\section*{Energy window of two-level charge pumping}

Two-level charge pumping drives a transistor periodically between inversion and accumulation. Interface states between silicon and the gate dielectric then carry a direct current from the body to the source and drain. With interface-state density $D_{it}$ (per area and energy), gate area $A$ and pulse frequency $f$, the result derived here is
\begin{equation}
I_{cp}=qAfD_{it}\,\Delta E,\qquad
\Delta E=-2kT\ln\!\left[v_{th}n_i\sqrt{\sigma_n\sigma_p t_r t_f}\,\frac{|V_T-V_{FB}|}{V_A}\right].
\label{eq:result}
\end{equation}

\subsection*{Premises and conventions}

The device is an n-channel transistor with a p-type body, so $V_{FB}<V_T$. Here $q>0$ is the elementary charge, and $I_{cp}$ is positive when conventional current enters the silicon at the body contact. Energies $E$ are measured at the interface, where $E_i$ is the intrinsic level.

\begin{enumerate}
\item The gate pulse is trapezoidal. Its base lies below $V_{FB}$ and its top above $V_T$. $V_A$ is the difference between top and base; $t_r$ and $t_f$ are the full durations of the linear rising and falling edges. $V_T$ and $V_{FB}$ are constants.
\item Above $V_T$ every state becomes filled with an electron from the source and drain. Below $V_{FB}$ every state becomes empty by capturing a hole from the body. Between the two voltages no carriers are captured, and the states can only emit.
\item Emitted electrons return to the source and drain, emitted holes to the body.
\item The cross-sections $\sigma_n$, $\sigma_p$ and the thermal velocity $v_{th}$, common to both carriers, do not depend on energy. The states have degeneracy factor one, and free carriers obey Boltzmann statistics.
\item $D_{it}$ is uniform in energy.
\item For the window in \eqref{eq:result}, a state counts as having emitted if its emission rate times the available time exceeds one, and as not having emitted otherwise. The effect of this sharp cut is calculated below.
\end{enumerate}

\subsection*{Emission rates}

In equilibrium at Fermi level $E_F$, a state has occupancy $\theta=1/[1+e^{(E-E_F)/kT}]$, and the electron density at the interface is $n=n_ie^{(E_F-E_i)/kT}$. Detailed balance equates electron capture and emission:
\begin{equation}
\sigma_nv_{th}n(1-\theta)=e_n\theta .
\end{equation}
Since $(1-\theta)/\theta=e^{(E-E_F)/kT}$, the Fermi level cancels:
\begin{equation}
e_n=\sigma_nv_{th}n_i\,e^{(E-E_i)/kT}.
\label{eq:en}
\end{equation}
For holes, $p=n_ie^{(E_i-E_F)/kT}$ and $\sigma_pv_{th}p\,\theta=e_p(1-\theta)$ give in the same way
\begin{equation}
e_p=\sigma_pv_{th}n_i\,e^{(E_i-E)/kT}.
\label{eq:ep}
\end{equation}
These coefficients are used during the pulse edges as well. Electrons leave fastest from states high in the gap, holes from states low in it.

\subsection*{Time available for emission}

On the falling edge the gate voltage changes at the rate $V_A/t_f$. It therefore needs the time $t_e$ to pass from $V_T$ to $V_{FB}$. The rising edge gives the time $t_h$ for the reverse passage:
\begin{equation}
t_e=\frac{|V_T-V_{FB}|}{V_A}\,t_f,\qquad
t_h=\frac{|V_T-V_{FB}|}{V_A}\,t_r .
\label{eq:times}
\end{equation}
Electron emission belongs to the falling edge, because the states enter it filled. Hole emission belongs to the rising edge, because they enter it empty.

A state that has emitted an electron could also emit a hole on the same falling edge. Because $1-e^{-y}\le y$ for $y\ge0$, the probability of this sequence is bounded by
\begin{equation}
\int_0^{t_e}e_ne^{-e_ns}\left[1-e^{-e_p(t_e-s)}\right]ds
\le\int_0^{t_e}e_ne_p(t_e-s)\,ds
=\tfrac12\sigma_n\sigma_pv_{th}^2n_i^2t_e^2 .
\label{eq:second}
\end{equation}
The bound does not depend on $E$, since the exponentials in \eqref{eq:en} and \eqref{eq:ep} cancel in the product. The rising edge has the same bound with $t_h$ in place of $t_e$. Such second emissions are left out below.

\subsection*{Charge per state and period}

The probabilities that a state keeps its electron through the falling edge, or its hole through the rising edge, follow from first-order decay:
\begin{equation}
P_e=e^{-e_nt_e},\qquad P_h=e^{-e_pt_h}.
\end{equation}
Follow one state through a period, starting empty. If it keeps its hole on the rising edge, it captures an electron from the source and drain above $V_T$; this has probability $P_h$. On the falling edge it returns an electron to them with probability $1-P_e$. The net number of electrons supplied is
\begin{equation}
P_h-(1-P_e)=P_e+P_h-1 .
\label{eq:net}
\end{equation}
The body supplies $P_e$ holes and receives $1-P_h$ back, which is the same net number, as current continuity requires. Summing over states and multiplying by $qf$ gives
\begin{equation}
I_{cp}=qAfD_{it}\int_{E_V}^{E_C}(P_e+P_h-1)\,dE .
\label{eq:integral}
\end{equation}

\subsection*{Edges of the window}

The sharp cut places the upper edge $E_e$ where $e_nt_e=1$ and the lower edge $E_h$ where $e_pt_h=1$. Solving \eqref{eq:en} and \eqref{eq:ep} for these energies gives
\begin{equation}
E_e=E_i-kT\ln(\sigma_nv_{th}n_it_e),\qquad
E_h=E_i+kT\ln(\sigma_pv_{th}n_it_h).
\label{eq:edges}
\end{equation}
States above $E_e$ have $P_e=0$ and those below it $P_e=1$; states below $E_h$ have $P_h=0$ and those above it $P_h=1$. For $E_h<E_e$, the integrand in \eqref{eq:integral} is thus one between the edges and zero outside them. If both edges lie in the gap, the integral equals
\begin{equation}
\Delta E=E_e-E_h=-kT\ln\!\left(\sigma_n\sigma_pv_{th}^2n_i^2t_et_h\right)
=-2kT\ln\!\left(v_{th}n_i\sqrt{\sigma_n\sigma_pt_et_h}\right).
\end{equation}
Inserting \eqref{eq:times} takes the factor $|V_T-V_{FB}|/V_A$ out of the root and yields \eqref{eq:result}. The condition $E_h<E_e$ means that the argument of the logarithm is below one, so $\Delta E$ is positive.

\subsection*{Effect of the sharp cut}

With the exponentials kept, $P_e=\exp[-e^{(E-E_e)/kT}]$. Its integral differs from that of the step by $kT$ times
\begin{equation}
\int_{-\infty}^{0}\left(e^{-e^u}-1\right)du+\int_0^\infty e^{-e^u}du
=\int_0^\infty e^{-y}\ln y\,dy=\Gamma'(1)=-\gamma ,
\label{eq:gamma}
\end{equation}
where $\gamma$ is Euler's constant. The first equality uses $y=e^u$ and integration by parts on each side of $y=1$; the boundary terms vanish. The lower edge contributes the same amount by reflection. With the limits of \eqref{eq:integral} taken to $\pm\infty$, the integral is therefore
\begin{equation}
\Delta E_{\mathrm{kin}}=\Delta E-2\gamma kT .
\label{eq:kin}
\end{equation}

Compared with the sharp cut, which drops from one to zero at the vertical line, the exponential $P_e$ falls gradually over a few $kT$ around the upper edge. Plotted against $(E-E_e)/kT$, the curve contains no further parameters. It loses more area below $E_e$ than it gains above, which is why the kinetic window is the narrower one.

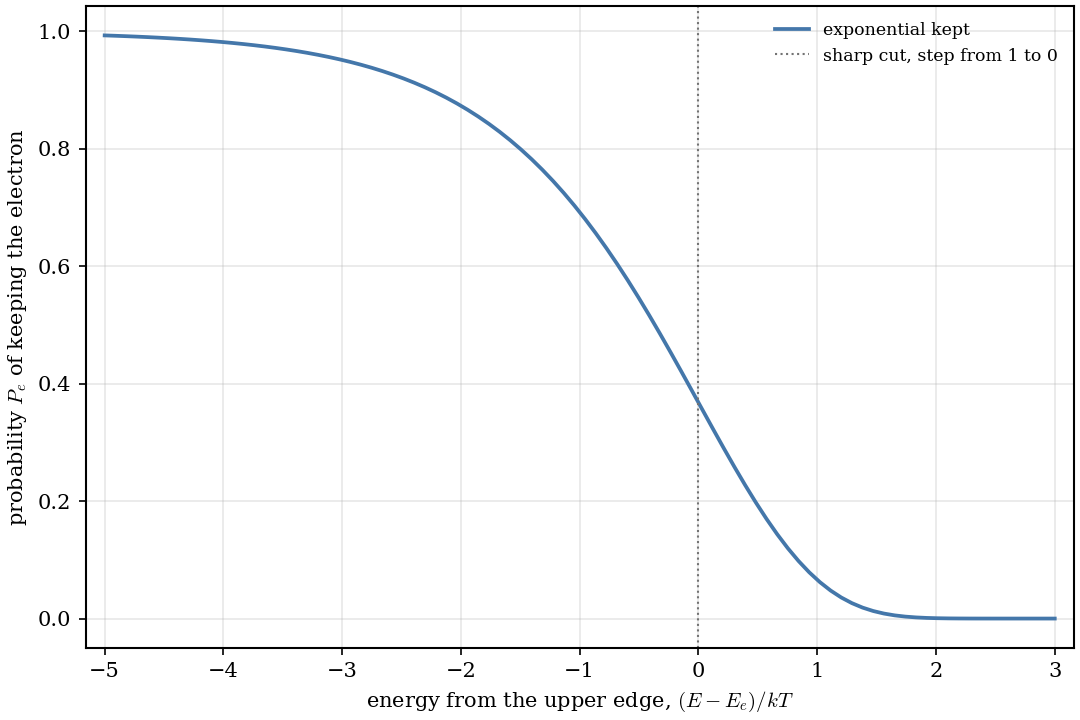

\subsection*{Numerical illustration}

Take a model transistor at 200 K with $\sigma_n=\sigma_p$ = 10⁻¹⁶ cm$^2$. The pulse has $V_A$ = 2 V, $t_r$ = 100 ns, $t_f$ = 200 ns and $f$ = 10⁵ s$^{-1}$; the separation $V_T-V_{FB}$ is 1 V and the gate area 10⁻⁶ cm$^2$.

The assumed model parameters are $v_{th}$ = 10⁷ cm/s, a gap $E_g$ = 1.15 eV, equal effective densities of states $N_C=N_V$ = 1.5 × 10¹⁹ cm$^{-3}$, and $D_{it}$ = 10¹¹ cm$^{-2}$eV$^{-1}$. Boltzmann statistics give
\begin{equation}
n_i=\sqrt{N_CN_V}\,e^{-E_g/2kT},
\end{equation}
which is 4.86 × 10⁴ cm$^{-3}$ here. Equal densities of states place $E_i$ at midgap.

From \eqref{eq:times}, $t_e$ = 100 ns and $t_h$ = 50 ns. The argument of the logarithm in \eqref{eq:result} is 3.44 × 10⁻¹². With $kT$ = 17.2 meV, the upper edge lies 0.449 eV above $E_i$ and the lower edge 0.461 eV below it. Both distances are smaller than $E_g/2$, so the window lies inside the gap. Its width and the pumped current are

\begin{center}
\begin{tabular}{lll}
 & Window (eV) & Current (A)\\
\hline
Sharp cut, \eqref{eq:result} & 0.910 & 1.46 × 10⁻⁹\\
Exponentials kept, \eqref{eq:kin} & 0.890 & 1.43 × 10⁻⁹
\end{tabular}
\end{center}

The sharp cut thus exceeds the kinetic window by 19.9 meV. Numerical integration of \eqref{eq:integral} between the band edges confirms the second row. The bound \eqref{eq:second} on a second emission is 1.2 × 10⁻²³ for the falling edge, the longer of the two. These values belong to the model with its assumed parameters.